# The bounce of the cubic well: its action and its single negative mode

## Premises

**Lecturer:** Take one coordinate $x$ with constant mass $m$, at zero temperature and coupled to no environment, in the potential

$$V(x)=\frac{m\omega^2x^2}{2}\left(1-\frac{x}{x_0}\right),\qquad \omega>0,\quad x_0>0. \tag{1}$$

The derivative $V'(x)=m\omega^2x\,[1-3x/(2x_0)]$ vanishes at the local minimum $x=0$, where $V''=m\omega^2$, and at the barrier top $x=2x_0/3$. The barrier height is therefore

$$V_b=\frac{m\omega^2}{2}\cdot\frac{4x_0^2}{9}\cdot\frac13=\frac{2}{27}\,m\omega^2x_0^2. \tag{2}$$

The potential returns to zero at $x_0$ and is negative beyond it.

**Student:** Then a particle of zero energy would have negative kinetic energy between $0$ and $x_0$. What path could cross that interval?

**Lecturer:** A path in imaginary time. With $t=-i\tau$, the weight of a path in the path integral becomes $e^{-S/\hbar}$, where $S$ is the Euclidean action

$$S[x]=\int_{-\infty}^{\infty}\left[\frac m2\dot x^2+V(x)\right]d\tau. \tag{3}$$

A dot means $d/d\tau$. We define a *bounce* as a non-constant stationary path of $S$ with $x\to0$ for $\tau\to\pm\infty$, and we call its action $B$. The path that rests at $x=0$ has zero action, so $B$ is also the difference between the two actions.

**Student:** But $V$ is unbounded below. A path that stays far to the right has a large negative action, and the integral over paths diverges.

**Lecturer:** It does, and a decay rate will have to be defined by analytic continuation. The stationary paths of $S$, their actions and the second variation about them are properties of the functional (3), and they are defined whether or not the path integral converges. We derive those first.

## The bounce

**Lecturer:** The Euler–Lagrange equation of (3) is $m\ddot x=V'(x)$, that is,

$$\ddot x=\omega^2\left(x-\frac{3x^2}{2x_0}\right). \tag{4}$$

Multiplying $m\ddot x=V'(x)$ by $\dot x$ shows that $\tfrac m2\dot x^2-V(x)$ is constant along the path. At large $|\tau|$ the potential tends to zero, so $\tfrac m2\dot x^2$ tends to this constant. A path whose speed has a nonzero limit cannot converge to $x=0$. The constant is therefore zero:

$$\frac m2\dot x^2=V(x),\qquad\text{or}\qquad \dot x^2=\omega^2x^2\left(1-\frac{x}{x_0}\right). \tag{5}$$

**Student:** You speak of *the* bounce. Why could there not be one that goes to the left, or one that visits the barrier twice?

**Lecturer:** A non-constant path that tends to zero at both ends has an extremum at some $x\neq0$. There $\dot x=0$, and (5) forces $x=x_0$. Call the time of this extremum $\tau_c$. Equation (4) is of second order with a smooth right-hand side, so by the uniqueness theorem for ordinary differential equations the data $x(\tau_c)=x_0$ and $\dot x(\tau_c)=0$ fix the whole solution. Apart from the choice of $\tau_c$, there is at most one bounce.

To find it, substitute $x=x_0(1-y^2)$, so that $y=0$ at the turning point. Then $\dot x=-2x_0y\dot y$ and $1-x/x_0=y^2$, and (5) becomes

$$4x_0^2y^2\dot y^2=\omega^2x_0^2(1-y^2)^2y^2 .$$

The sign of $y$ does not affect $x$, so we may choose $\dot y=\tfrac{\omega}{2}(1-y^2)$. Separating the variables gives $\operatorname{artanh}y=\omega(\tau-\tau_c)/2$. With $1-\tanh^2z=\operatorname{sech}^2z$, the path is

$$\bar x(\tau)=x_0\operatorname{sech}^2z,\qquad z=\frac{\omega(\tau-\tau_c)}{2},\qquad y=\tanh z. \tag{6}$$

**Student:** You divided by $y^2$, which vanishes at the turning point. Besides, the constant $x=x_0$ solves (5) without solving (4). Solving the first integral is not enough.

**Lecturer:** Then we check (6) in the equation of motion. Two differentiations give

$$\frac{d^2}{dz^2}\operatorname{sech}^2z=4\operatorname{sech}^2z-6\operatorname{sech}^4z .$$

Since $d/d\tau=(\omega/2)\,d/dz$,

$$\ddot{\bar x}=\omega^2x_0\left(\operatorname{sech}^2z-\tfrac32\operatorname{sech}^4z\right)=\omega^2\left(\bar x-\frac{3\bar x^2}{2x_0}\right),$$

which is (4). Far from its centre the path behaves as $4x_0e^{-\omega|\tau-\tau_c|}$, so it meets the boundary conditions. The bounce exists, reaches $x_0$ once, and has the time scale $2/\omega$.

## The action

**Student:** The path takes an infinite time. Why is its action finite?

**Lecturer:** Because the integrand decays exponentially in both tails, and we can do the integral. By (5) the kinetic and potential terms of (3) are equal, so $B=m\int\dot{\bar x}^2d\tau$. The velocity is

$$\dot{\bar x}=-\omega x_0\operatorname{sech}^2z\,\tanh z. \tag{7}$$

Use $d\tau=(2/\omega)\,dz$ and $dy=\operatorname{sech}^2z\,dz$:

$$B=2m\omega x_0^2\int_{-\infty}^{\infty}\operatorname{sech}^4z\,\tanh^2z\,dz=2m\omega x_0^2\int_{-1}^{1}y^2(1-y^2)\,dy .$$

The last integral is $\tfrac23-\tfrac25=\tfrac4{15}$. Equation (2) gives $m\omega^2x_0^2=27V_b/2$, and so

$$\boxed{B=\frac{8}{15}\,m\omega x_0^2=\frac{36}{5}\,\frac{V_b}{\omega}} \tag{8}$$

**Student:** A particle that escapes crosses the barrier once, while your path goes out and comes back. Have you counted the barrier twice?

**Lecturer:** On the outward half, (5) gives $m\dot x^2d\tau=\sqrt{2mV}\,dx$, and the return half contributes the same amount. Hence

$$B=2\int_0^{x_t}\sqrt{2mV(x)}\,dx, \tag{9}$$

where $x_t$ is the turning point, here $x_0$. This step used the first integral and not the cubic form of $V$. The WKB amplitude at zero energy falls across the barrier by the exponential factor $\exp(-\hbar^{-1}\int_0^{x_t}\sqrt{2mV}\,dx)$. By (9), $e^{-B/\hbar}$ is the square of that factor, so the two crossings give the exponent of a probability.

## The second variation

**Student:** Then I expect the bounce to be the path of least action among those that start and end in the well.

**Lecturer:** Test that by putting $x=\bar x+\eta$, with $\eta$ and $\dot\eta$ square-integrable. The terms linear in $\eta$ cancel by (4), after an integration by parts. Because $V$ is a cubic polynomial, the expansion ends at third order:

$$S[\bar x+\eta]=B+\frac m2\int\eta\,M\eta\,d\tau-\frac{m\omega^2}{2x_0}\int\eta^3\,d\tau .$$

With $V''(x)=m\omega^2(1-3x/x_0)$, the fluctuation operator is

$$M=-\frac{d^2}{d\tau^2}+\frac{V''(\bar x)}{m}=-\frac{d^2}{d\tau^2}+\omega^2\left(1-3\operatorname{sech}^2z\right). \tag{10}$$

We have taken the mass out of $M$, so its eigenvalues $\lambda$ have the dimension of a squared frequency. It is a self-adjoint Schrödinger operator on the whole $\tau$ axis. A small displacement along an eigenfunction with $\lambda<0$ lowers the action, and we call such an eigenfunction a *negative mode*.

One eigenfunction follows at once. Differentiating $m\ddot{\bar x}=V'(\bar x)$ with respect to $\tau$ gives

$$M\dot{\bar x}=0 .$$

This *zero mode* is normalisable, since $\int\dot{\bar x}^2d\tau=B/m$. It describes a shift of $\tau_c$, which leaves the action unchanged.

**Student:** A zero eigenvalue is still compatible with a minimum. It could be the flat direction along the floor of a valley.

**Lecturer:** For that it would have to be the lowest eigenvalue. Apply Sturm's oscillation theorem. For an operator $-d^2/d\tau^2+W(\tau)$, with $W$ real and continuous and tending to the same finite limit at both ends, the eigenvalues below that limit are non-degenerate. If they are numbered upward from $n=0$, the $n$th eigenfunction has $n$ nodes.

Here the limit is $\omega^2$, and the eigenvalue zero lies below it. By (7), the zero mode is positive before $\tau_c$ and negative after it, so it has one node, at the turning point. It is therefore the state $n=1$. Exactly one eigenvalue lies below it, and that eigenvalue is negative. The bounce is a saddle point of the action with a single negative mode.

**Student:** I would like to see an actual path with less action.

**Lecturer:** Scale the height of the bounce, $x=a\bar x$. The action (3) has a quadratic and a cubic part, so $S[a\bar x]=Pa^2-Qa^3$ with constants $P$ and $Q$. Stationarity at $a=1$ requires $2P=3Q$, and the value there is $P-Q=B$. Thus $P=3B$, $Q=2B$ and

$$S[a\bar x]=B\,(3a^2-2a^3). \tag{11}$$

The second derivative with respect to $a$ is $-6B$ at $a=1$. A path that turns back a little before $x_0$ and a path that goes a little beyond it both have less action than the bounce.

**Student:** So the negative mode is $\bar x$ itself?

**Lecturer:** No. Equations (4) and (10) give $M\bar x=-3\omega^2\bar x^2/(2x_0)$, which is not a multiple of $\bar x$. It does serve as a trial function. The second derivative of (11) says that $m\int\bar xM\bar x\,d\tau=-6B$, and the norm is

$$\int\bar x^2d\tau=\frac{2x_0^2}{\omega}\int_{-1}^1(1-y^2)\,dy=\frac{8x_0^2}{3\omega}.$$

With (8), the variational principle bounds the lowest eigenvalue:

$$\lambda_0\le-\frac{6B}{m}\cdot\frac{3\omega}{8x_0^2}=-\frac65\,\omega^2. \tag{12}$$

## The bound spectrum

**Student:** That is a bound, and the count still rests on a quoted theorem. Can you find all the eigenvalues directly?

**Lecturer:** Yes. In the variable $z$,

$$M=\frac{\omega^2}{4}\,(L_3+4),\qquad L_\ell=-\frac{d^2}{dz^2}-\ell(\ell+1)\operatorname{sech}^2z. \tag{13}$$

For $\ell=1,2,3$ introduce the first-order operator $A_\ell$ and its adjoint,

$$A_\ell=\frac{d}{dz}+\ell\tanh z,\qquad A_\ell^\dagger=-\frac{d}{dz}+\ell\tanh z .$$

The derivative of $\tanh z$ is $\operatorname{sech}^2z$, and $\tanh^2z=1-\operatorname{sech}^2z$. The two products are therefore

$$A_\ell^\dagger A_\ell=-\frac{d^2}{dz^2}-\ell\operatorname{sech}^2z+\ell^2\tanh^2z=L_\ell+\ell^2,$$

$$A_\ell A_\ell^\dagger=-\frac{d^2}{dz^2}+\ell\operatorname{sech}^2z+\ell^2\tanh^2z=L_{\ell-1}+\ell^2 .$$

Grouping each of the triple products $A_\ell A_\ell^\dagger A_\ell$ and $A_\ell^\dagger A_\ell A_\ell^\dagger$ in its two possible ways gives

$$A_\ell L_\ell=L_{\ell-1}A_\ell,\qquad L_\ell A_\ell^\dagger=A_\ell^\dagger L_{\ell-1}. \tag{14}$$

Now let $\psi$ be a square-integrable eigenfunction of $L_\ell$ with eigenvalue $\varepsilon$. Then

$$\|A_\ell\psi\|^2=\langle\psi,A_\ell^\dagger A_\ell\psi\rangle=(\varepsilon+\ell^2)\,\|\psi\|^2,$$

and there are two cases. If $A_\ell\psi=0$, then $\varepsilon=-\ell^2$, and integrating this first-order equation gives $\psi\propto\operatorname{sech}^\ell z$. Otherwise $A_\ell\psi$ is nonzero and square-integrable, and by (14) it is an eigenfunction of $L_{\ell-1}$ with the same $\varepsilon$.

Start at $\ell=3$ and descend. The free operator $L_0=-d^2/dz^2$ has no square-integrable eigenfunction, so the first case must occur at $\ell=3$, $2$ or $1$. Every eigenvalue of $L_3$ is therefore one of $-9$, $-4$ and $-1$.

**Student:** That limits the candidates. It does not show that all three occur.

**Lecturer:** The second relation in (14) builds their eigenfunctions. For $\varepsilon=-9$ we already have $\operatorname{sech}^3z$. For $\varepsilon=-4$, raise the lowest state of $L_2$:

$$A_3^\dagger\operatorname{sech}^2z=5\operatorname{sech}^2z\,\tanh z .$$

For $\varepsilon=-1$, raise the lowest state of $L_1$ twice:

$$A_3^\dagger A_2^\dagger\operatorname{sech}z=A_3^\dagger\,(3\operatorname{sech}z\,\tanh z)=3\operatorname{sech}z\,(5\tanh^2z-1).$$

All three functions are square-integrable. By (13), $\lambda=\omega^2(\varepsilon+4)/4$, so the complete bound spectrum of $M$ is the following.

| $n$ | $\varepsilon$ | $\lambda_n$ | Eigenfunction, not normalised | Nodes |
|---|---|---|---|---|
| 0 | $-9$ | $-\tfrac54\omega^2$ | $\operatorname{sech}^3z$ | 0 |
| 1 | $-4$ | $0$ | $\operatorname{sech}^2z\,\tanh z$ | 1 |
| 2 | $-1$ | $\tfrac34\omega^2$ | $\operatorname{sech}z\,(5\tanh^2z-1)$ | 2 |

The middle eigenfunction is proportional to the velocity (7), and the lowest eigenvalue satisfies the bound (12).

**Student:** Could further negative directions hide in the continuum?

**Lecturer:** The operator $M$ differs from $M_0=-d^2/d\tau^2+\omega^2$, the fluctuation operator of the path at rest, by a bounded potential that vanishes at infinity. By Weyl's theorem the two have the same essential spectrum, $\lambda\ge\omega^2$. The eigenvalue $-\tfrac54\omega^2$ is thus the whole negative spectrum, as the node count required.

## From the negative mode to a rate

**Student:** The Gaussian integral along that mode diverges, and the one along the zero mode does too. What can be computed from such a saddle?

**Lecturer:** Here we use the Callan–Coleman formula, with its premises. The energy $E$ of the lowest state in the well is defined by analytic continuation from a stable well, and its probability decays at the rate $\Gamma=-2\operatorname{Im}E/\hbar$. For $B\gg\hbar$, with well-separated bounces that each have one negative mode, and with fluctuations kept to Gaussian order,

$$\Gamma=\sqrt{\frac{B}{2\pi\hbar}}\;\left|\frac{\det{}'M}{\det M_0}\right|^{-1/2}e^{-B/\hbar}. \tag{15}$$

The prime omits the zero eigenvalue. The integral along that mode is replaced by one over $\tau_c$, which supplies the factor $\sqrt{B/(2\pi\hbar)}$. The single negative eigenvalue makes the determinant ratio negative, so its square root is imaginary and gives $E$ its imaginary part.

**Student:** The ratio contains the whole continuum. Three eigenvalues will not determine it.

**Lecturer:** The operators $A_\ell^\dagger$ determine it, through the Gel'fand–Yaglom theorem. For an exponentially decaying potential such as that in $L_3$, and for $\kappa>0$, take the solution $f$ of $(L_3+\kappa^2)f=0$ that is proportional to $e^{\kappa z}$ as $z\to-\infty$. The theorem states that the ratio of the determinants of $L_3+\kappa^2$ and $L_0+\kappa^2$ is the limit of $fe^{-\kappa z}$ at $+\infty$ divided by its limit at $-\infty$.

By (14), the solution is $f=A_3^\dagger A_2^\dagger A_1^\dagger e^{\kappa z}$. As $z\to\pm\infty$, $\tanh z$ tends to $\pm1$ and its derivatives vanish, so each $A_\ell^\dagger$ acts as multiplication by $-\kappa\pm\ell$. Therefore

$$D(\kappa)\equiv\frac{\det(L_3+\kappa^2)}{\det(L_0+\kappa^2)}=\frac{(\kappa-1)(\kappa-2)(\kappa-3)}{(\kappa+1)(\kappa+2)(\kappa+3)} .$$

To remove the zero mode, add a small constant $\mu$ to both $M$ and $M_0$. By (13) this corresponds to $\kappa=2\sqrt{1+\mu/\omega^2}$, so $\kappa-2=\mu/\omega^2$ to first order. The zero eigenvalue has become $\mu$, and we divide it out:

$$\frac{\det{}'M}{\det M_0}=\lim_{\mu\to0}\frac{D}{\mu}=\frac{1\cdot(-1)}{3\cdot4\cdot5}\,\frac1{\omega^2}=-\frac{1}{60\,\omega^2}.$$

The sign is the one that a single negative mode requires. Inserting the ratio into (15) gives

$$\Gamma=\omega\sqrt{\frac{30B}{\pi\hbar}}\;e^{-B/\hbar},\qquad \frac B\hbar=\frac{36}{5}\,\frac{V_b}{\hbar\omega}. \tag{16}$$

Does the determinant behind this rate contain the same single negative mode that we found directly? Plotted against $\lambda=-\mu$, so that $\kappa=2\sqrt{1-\lambda/\omega^2}$, the ratio $D$ vanishes at the three bound eigenvalues $-\tfrac54\omega^2$, $0$ and $\tfrac34\omega^2$, and only one of these zeros lies at negative $\lambda$. The tangent at the zero mode has the slope $1/(60\,\omega^2)$, which is the magnitude of the ratio $\det{}'M/\det M_0$ in the prefactor of (16).

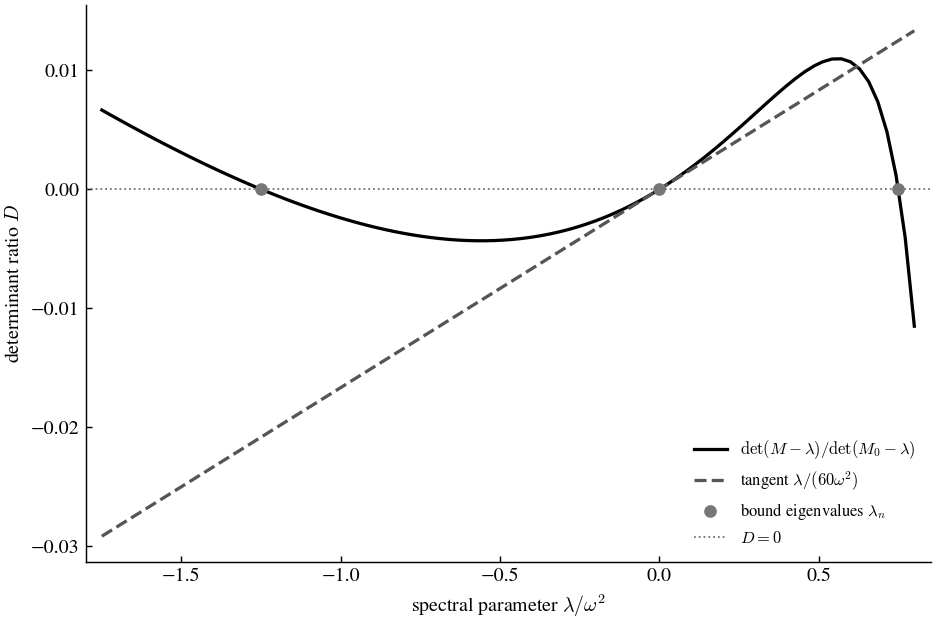

## A model intrinsic junction

**Student:** How does this apply to an intrinsic Bi₂Sr₂CaCu₂O₈ junction? The variable there is a superconducting phase difference, and I see neither a mass nor a cubic potential.

**Lecturer:** We model it as a single Josephson junction, uncoupled from any others, at zero temperature and without dissipation. We assume a supercurrent $I_c\sin\varphi$, where $\varphi$ is the phase difference, a constant capacitance $C$, and a constant bias current $I=sI_c$ with $0<s<1$. By the Josephson relation the voltage is $(\hbar/2e)\,d\varphi/dt$, with $e$ the elementary charge. Conservation of current then reads

$$C\,\frac{\hbar}{2e}\,\frac{d^2\varphi}{dt^2}+I_c\sin\varphi=I .$$

Multiplied by $\hbar/2e$, this is Newton's equation for a mass $m$ in a potential $U$, with

$$m=C\left(\frac{\hbar}{2e}\right)^2,\qquad U(\varphi)=-E_J(\cos\varphi+s\varphi),\qquad E_J=\frac{\hbar I_c}{2e}.$$

A minimum lies at $\varphi_0=\arcsin s$. Put $x=\varphi-\varphi_0$ and use the addition theorem for the cosine:

$$U(\varphi_0+x)-U(\varphi_0)=E_J\left[\cos\varphi_0\,(1-\cos x)-s\,(x-\sin x)\right]. \tag{17}$$

The cubic model keeps the Taylor terms through third order, $E_J(\tfrac12x^2\cos\varphi_0-\tfrac16sx^3)$. Comparison with (1) and (2) gives

$$\omega^2=\frac{2eI_c\cos\varphi_0}{\hbar C},\qquad x_0=\frac{3\cos\varphi_0}{s},\qquad V_b=\frac{2E_J\cos^3\varphi_0}{3s^2}.$$

Take the assumed parameters $I_c$ = 50 µA and $C$ = 200 fF, and set the bias at $s$ = 0.98. The results belong to this model and are not measured properties of the material.

| Quantity | Value |
|---|---|
| Josephson energy $E_J$ | 103 meV |
| Well frequency $\omega/2\pi$ | 61.9 GHz |
| Oscillator quantum $\hbar\omega$ | 0.256 meV |
| Barrier height $V_b$ | 0.562 meV |
| Height of the bounce $x_0$ | 0.609 rad |
| Time scale of the bounce $2/\omega$ | 5.14 ps |
| Action $B/\hbar$ | 15.8 |
| Negative eigenvalue $\lambda_0$ | −0.189 ps⁻² |
| Positive bound eigenvalue $\lambda_2$ | 0.113 ps⁻² |
| Decay rate $\Gamma$ from (16) | 6.5 × 10⁵ s⁻¹ |

The action exceeds $10\hbar$, and $\Gamma/\omega$ = 1.7 × 10⁻⁶, so the lifetime is long compared with the duration of a bounce. These values are in keeping with the premises of (15).

**Student:** But you truncated (17), and the action stands in an exponent. How much of this survives if you keep the full potential?

**Lecturer:** Equation (9) applies to (17) as it stands. The first positive zero of (17) is $x_t$ = 0.602 rad, and numerical integration up to it gives $B/\hbar$ = 15.4. That is 2.4 percent below the cubic value, and it raises the factor $e^{-B/\hbar}$ by a factor of 1.5.

The coefficient $36/5$ and the eigenvalues $-\tfrac54\omega^2$ and $\tfrac34\omega^2$ were derived for the cubic potential. The count of negative modes needs less. The bounce of (17) also rises to its turning point and returns once, so its velocity is a zero mode with one node, and the potential term of its fluctuation operator again tends to $\omega^2$. By the oscillation theorem it too has exactly one negative mode.